# Step heights and dislocations at a B-type silicide/Si(111) interface

**Model and conventions.** Silicon fills the space below a (111) interface and a disilicide fills the space above it. Both crystals are modelled with face-centred cubic translation lattices of the same cubic parameter $a$, so misfit is neglected. Components of vectors refer to the cubic axes of silicon. The unit normal $\hat n=[111]/\sqrt3$ points from silicon into the silicide.

In A-type orientation the two lattices are parallel. In B-type orientation the silicide lattice is turned by the angle $\pi$ about $\hat n$.

A straight step separates a left terrace from a right terrace. The right terrace lies higher by $n$ spacings of the silicon (111) lattice planes, where $n$ is a nonzero integer; a negative $n$ describes a step down.

## Problem 1. Layers of the silicon lattice

Find the spacing $d$ of the (111) lattice planes. Write every silicon lattice vector as a part along $\hat n$ plus a part in the interface plane, and state which multiples of the in-plane shift between layers are themselves lattice vectors.

**Solution.** The silicon translation lattice is

$$\Lambda=\left\{\tfrac a2(i,j,k):\ i,j,k\ \text{integers},\ i+j+k\ \text{even}\right\}.$$

The height of such a vector is

$$\hat n\cdot\tfrac a2(i,j,k)=\frac{a}{\sqrt3}\,\frac{i+j+k}{2}=m\,\frac{a}{\sqrt3},$$

with $m$ an integer. Each integer $m$ occurs, for instance in $m\,\mathbf g$ with $\mathbf g=\frac a2[110]$. Hence

$$d=\frac{a}{\sqrt3}.$$

Subtracting the normal part from $\mathbf g$ leaves the in-plane shift from one layer to the next:

$$\mathbf s=\tfrac a2[110]-\tfrac a3[111]=\tfrac a6[11\bar2],\qquad |\mathbf s|=\frac{a}{\sqrt6}.$$

Let $L$ be the set of lattice vectors of height zero, that is, those with $i+j+k=0$. If a lattice vector belongs to layer $m$, subtracting $m\,\mathbf g$ gives a lattice vector of height zero. Layer $m$ therefore consists of the vectors

$$m d\,\hat n+m\,\mathbf s+\boldsymbol\ell,\qquad \boldsymbol\ell\in L. \tag{1}$$

The vector $3\mathbf s=\frac a2[11\bar2]$ belongs to $L$, since its integers add to zero. The vectors $\mathbf s$ and $2\mathbf s$ do not, since their first components $a/6$ and $a/3$ are not integer multiples of $a/2$. Writing $m=3q+r$ with $r=0,1,2$ gives $m\mathbf s=q(3\mathbf s)+r\mathbf s$, and so

$$m\,\mathbf s\in L\quad\text{if and only if 3 divides } m. \tag{2}$$

This is the ABC stacking of the layers in algebraic form.

## Problem 2. Layers of the twinned silicide lattice

Find the lattice $\Lambda'$ of the B-type silicide in the same form, and find the layers that contain vectors common to $\Lambda$ and $\Lambda'$.

**Solution.** A rotation by $\pi$ about $\hat n$ keeps the normal part of a vector and reverses its in-plane part:

$$Q\mathbf v=2\hat n(\hat n\cdot\mathbf v)-\mathbf v,\qquad
Q=\frac13\begin{pmatrix}-1&2&2\\2&-1&2\\2&2&-1\end{pmatrix}.$$

Applied to (1), it gives $md\,\hat n-m\mathbf s-\boldsymbol\ell$. The set $L$ contains $-\boldsymbol\ell$ whenever it contains $\boldsymbol\ell$. Layer $m$ of $\Lambda'=Q\Lambda$ therefore consists of

$$m d\,\hat n-m\,\mathbf s+\boldsymbol\ell,\qquad \boldsymbol\ell\in L. \tag{3}$$

The two crystals share the in-plane lattice $L$ and the spacing $d$, but their stacking shifts have opposite signs.

A vector of layer $m$ is common to both lattices if (1) and (3) can be equal. This requires $2m\mathbf s\in L$. By (2), 3 must then divide $2m$, and since 2 and 3 have no common factor, 3 must divide $m$. Conversely, if 3 divides $m$, both $m\mathbf s$ and $-m\mathbf s$ lie in $L$, and the two layers coincide completely. Thus

$$\Lambda\cap\Lambda'\ \text{consists of the layers } m=0,\pm3,\pm6,\dots \tag{4}$$

## Problem 3. The Burgers vector of a step

The interface structures on the two terraces are called identical if a silicon lattice translation carries the bicrystal structure at the left terrace into that at the right terrace. The silicide above the step is one connected crystal without a stacking fault. Derive the possible Burgers vectors of the step.

**Solution.** Let the silicide lattice points above the left terrace be $\mathbf p+\Lambda'$, where $\mathbf p$ is the rigid offset from the silicon lattice. Choose a vector $\mathbf t\in\Lambda$ of height $nd$. It carries the silicon at the left terrace into the silicon at the right terrace. Identical interface structures then require the silicide points above the right terrace to be

$$\mathbf p+\mathbf t+\Lambda'.$$

Now follow the connected silicide crystal from left to right over the step. Each point keeps a label $\boldsymbol\lambda\in\Lambda'$ that is counted from neighbour to neighbour. In an undistorted silicide this point would sit at $\mathbf p+\boldsymbol\lambda$. Above the right terrace it must instead sit at some point $\mathbf p+\mathbf t+\boldsymbol\lambda''$ with $\boldsymbol\lambda''\in\Lambda'$.

Define the Burgers vector $\mathbf b$ as the change, from left to right across the step, of the silicide displacement relative to silicon. With $\mathbf t'=\boldsymbol\lambda-\boldsymbol\lambda''$,

$$\mathbf b=\mathbf t-\mathbf t',\qquad \mathbf t'\in\Lambda'. \tag{5}$$

The possible values form the class $\mathbf t+\Lambda'$, because $\Lambda'$ contains the negative of each of its vectors. A different choice of $\mathbf t$ at the same height changes it by a vector of $L$. Since $L$ is contained in $\Lambda'$, the class stays the same. The step height thus fixes $\mathbf b$ modulo silicide lattice translations.

The step can be free of a dislocation if and only if the class contains the zero vector, which means

$$\mathbf t\in\Lambda'. \tag{6}$$

## Problem 4. The step-height rule

Evaluate the class for B-type orientation and for A-type orientation.

**Solution.** For B-type orientation take $\mathbf t$ from (1) and $\mathbf t'$ from (3), both in layer $n$ and both with $\boldsymbol\ell=0$:

$$\mathbf b=(nd\,\hat n+n\mathbf s)-(nd\,\hat n-n\mathbf s)=2n\,\mathbf s.$$

The normal parts cancel. Since $3n\mathbf s$ belongs to $L$, it may be subtracted:

$$\mathbf b\equiv-n\,\mathbf s=-\frac{na}{6}[11\bar2]\pmod{\Lambda'}. \tag{7}$$

By (4) and (6), the class contains zero if and only if 3 divides $n$. The remainder of $n$ on division by 3 fixes the class:

| Remainder of $n$ | Class of $\mathbf b$ | Step without a dislocation |
|---|---|---|
| 0 | $\mathbf 0+\Lambda'$ | possible |
| 1 | $-\mathbf s+\Lambda'$ | impossible |
| 2 | $+\mathbf s+\Lambda'$ | impossible |

The last row follows from $-2\mathbf s=\mathbf s-3\mathbf s$.

For A-type orientation the silicide lattice equals $\Lambda$. The choice $\mathbf t'=\mathbf t$ then gives $\mathbf b=0$ for each $n$. The restriction on step height comes from the reversed stacking of the twinned silicide.

## Problem 5. The shortest Burgers vectors

Find all shortest vectors in the two classes that exclude zero. Evaluate their length for an assumed common lattice parameter $a=$ 0.54 nm.

**Solution.** Start with remainder 1. The in-plane members of the class are $-\mathbf s+\boldsymbol\ell$. Write them as

$$\mathbf b=\tfrac a6(u,v,w),\qquad u+v+w=0.$$

The vector $-\mathbf s$ has $(u,v,w)=(-1,-1,2)$. Adding a vector of $L$ changes each of $u,v,w$ by a multiple of 3. All three integers therefore leave remainder 2 on division by 3, and none of them is zero.

Three integers of magnitude 1 have an odd sum, which cannot be zero. At least one magnitude is therefore 2 or more, and

$$u^2+v^2+w^2\ge1+1+4=6,\qquad |\mathbf b|\ge\frac{a}{\sqrt6}.$$

Equality requires the magnitudes 1, 1 and 2. Together with the zero sum and the remainder 2, this leaves

$$\mathbf b_1=\tfrac a6[\bar1\bar12],\qquad
\mathbf b_2=\tfrac a6[2\bar1\bar1],\qquad
\mathbf b_3=\tfrac a6[\bar12\bar1]. \tag{8}$$

Members of the class with a nonzero height have a length of at least $d=a/\sqrt3$, which exceeds $a/\sqrt6$. The three vectors in (8) are therefore the shortest in the whole class. For remainder 2 the class is the negative of this one, and its shortest vectors are $-\mathbf b_1$, $-\mathbf b_2$ and $-\mathbf b_3$.

All six vectors are of type $\frac a6\langle112\rangle$ and lie in the interface plane. With the assumed $a$,

$$|\mathbf b|=\frac{a}{\sqrt6}=\text{0.220}\ \text{nm},\qquad d=\frac{a}{\sqrt3}=\text{0.312}\ \text{nm}.$$

## Problem 6. Changed registry and successive steps

(a) Suppose that an undistorted silicide continues across a step of height $n$. How does the interface structure change?

(b) Three single-spacing steps follow one another, each joining identical interface structures. Which total Burgers vectors result when each step carries one of the shortest vectors?

**Solution to (a).** Without distortion the silicide points are $\mathbf p+\Lambda'$ above both terraces. To compare the right terrace with the left one, shift the right-hand structure back by $-\mathbf t$. The silicon then coincides with that of the left terrace, while the silicide offset has become

$$\mathbf p_{\rm R}=\mathbf p-\mathbf t\equiv\mathbf p+n\,\mathbf s\pmod{\Lambda'}. \tag{9}$$

Here $\mathbf t\equiv-n\mathbf s$ was taken from (7). If 3 divides $n$, the offset is unchanged modulo $\Lambda'$, and the structures are identical. For any other $n$ the offset changes by a vector of type $\frac a6\langle112\rangle$, modulo lattice translations.

At a step whose height is not a multiple of three spacings, the interface structure cannot stay the same while the silicide stays undistorted.

**Solution to (b).** Relative displacements add as the steps are crossed. Each single-spacing step up contributes one vector from (8). If the three different vectors are used once each,

$$\mathbf b_1+\mathbf b_2+\mathbf b_3
=\tfrac a6(-1+2-1,\,-1-1+2,\,2-1-1)=\mathbf 0.$$

If $\mathbf b_1$ is used three times,

$$3\mathbf b_1=\tfrac a2[\bar1\bar12].$$

This vector is nonzero, but it belongs to $L$ and hence to $\Lambda'$. If $\mathbf b_1$ is used twice and $\mathbf b_2$ once,

$$2\mathbf b_1+\mathbf b_2=\tfrac a6(0,-3,3)=\tfrac a2[0\bar11],$$

which also belongs to $L$. The other choices with two equal vectors follow by permuting the axes.

In each case the total is a silicide lattice translation, as the class for total height $3d$ requires. The class permits a zero total; the choice of the individual vectors decides whether the total is in fact zero.

## Problem 7. A triple-spacing step under B-type CoSi$_2$ on Si(111)

Apply the model to a CoSi$_2$ film in B-type orientation, with the common lattice parameter assumed in Problem 5.

(a) Give the height and the smallest Burgers vector of a triple-spacing step that joins identical interface structures. Compare it with single- and double-spacing steps.

(b) The silicon surface is inclined to (111) by 0.5° and consists of flat (111) terraces and equal parallel steps up. Compare single-spacing with triple-spacing steps along a path of 1000 nm, measured in the (111) plane at right angles to the steps. Each terrace has the same interface structure.

**Solution to (a).** The height is

$$3d=\sqrt3\,a=\text{0.935}\ \text{nm}.$$

Choose the silicon translation $\mathbf t=a[111]=\frac a2(2,2,2)$. The integers add to 6, which is even, so $\mathbf t$ belongs to $\Lambda$. Its length is $\sqrt3\,a=3d$, and it points along $\hat n$. The rotation about $\hat n$ leaves it fixed:

$$Q\,a[111]=a[111]\in\Lambda'.$$

Condition (6) is met. Taking $\mathbf t'=\mathbf t$ in (5) gives

$$\mathbf b=\mathbf 0.$$

The silicide points required above the right terrace, $\mathbf p+\mathbf t+\Lambda'$, are the points $\mathbf p+\Lambda'$ of the undistorted film. The triple-spacing step therefore joins identical interface structures without a dislocation.

The three step heights compare as follows, with lengths from the assumed $a$:

| Spacings $n$ | Height in nm | A shortest $\mathbf b$ | Length of $\mathbf b$ in nm |
|---|---|---|---|
| 1 | 0.312 | $\frac a6[\bar1\bar12]$ | 0.220 |
| 2 | 0.624 | $\frac a6[11\bar2]$ | 0.220 |
| 3 | 0.935 | $\mathbf 0$ | 0 |

**Solution to (b).** Let $\theta$ be the inclination. A terrace of width $w_n$ followed by a step of height $nd$ gives the mean slope $\tan\theta=nd/w_n$, so

$$w_n=\frac{nd}{\tan\theta},\qquad
w_1=\text{35.7}\ \text{nm},\qquad
w_3=\text{107}\ \text{nm}.$$

With single-spacing steps each step carries a dislocation. The mean number of dislocations along the path is

$$\frac{\text{path length}}{w_1}=\text{28.0}.$$

With triple-spacing steps the same mean slope is reached, and each step can have $\mathbf b=\mathbf 0$. The interface then needs no step dislocations.

The arrangement of the single-step vectors also matters. If each step carries the same vector from (8), the relative displacement grows along the path with mean gradient

$$\frac{|\mathbf b|}{w_1}=\frac{a/\sqrt6}{a/\sqrt3}\tan\theta=\frac{\tan\theta}{\sqrt2}=\text{0.617}\ \%.$$

If the steps carry $\mathbf b_1,\mathbf b_2,\mathbf b_3$ in repeated order, the accumulated displacement is $\mathbf b_1$ after one step, $\mathbf b_1+\mathbf b_2=-\mathbf b_3$ after two and zero after three. Its magnitude then never exceeds $a/\sqrt6$, and its mean gradient over each group of three steps is zero. The dislocations remain at the individual steps.

The accumulation of the single-step Burgers vectors is plotted as the magnitude of the relative displacement along the first part of the path, for $a=$ 0.54 nm and an inclination of 0.5°, starting at the left edge of a terrace. With the same vector at each step, the displacement climbs a staircase that follows the mean gradient. With the three vectors in repeated order, it returns to zero at every third step and never exceeds the height of a single stair.

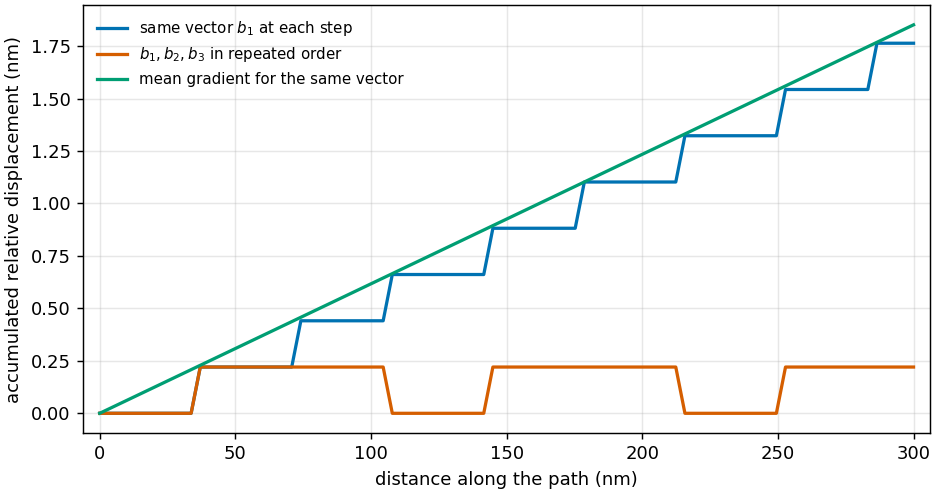

**Result.** For two face-centred cubic lattices of equal parameter in B-type orientation, a step of $n$ (111) spacings can join identical interface structures without a dislocation if and only if $n$ is a multiple of 3. For any other $n$ its Burgers vector is of type $\frac a6\langle112\rangle$, modulo silicide lattice translations.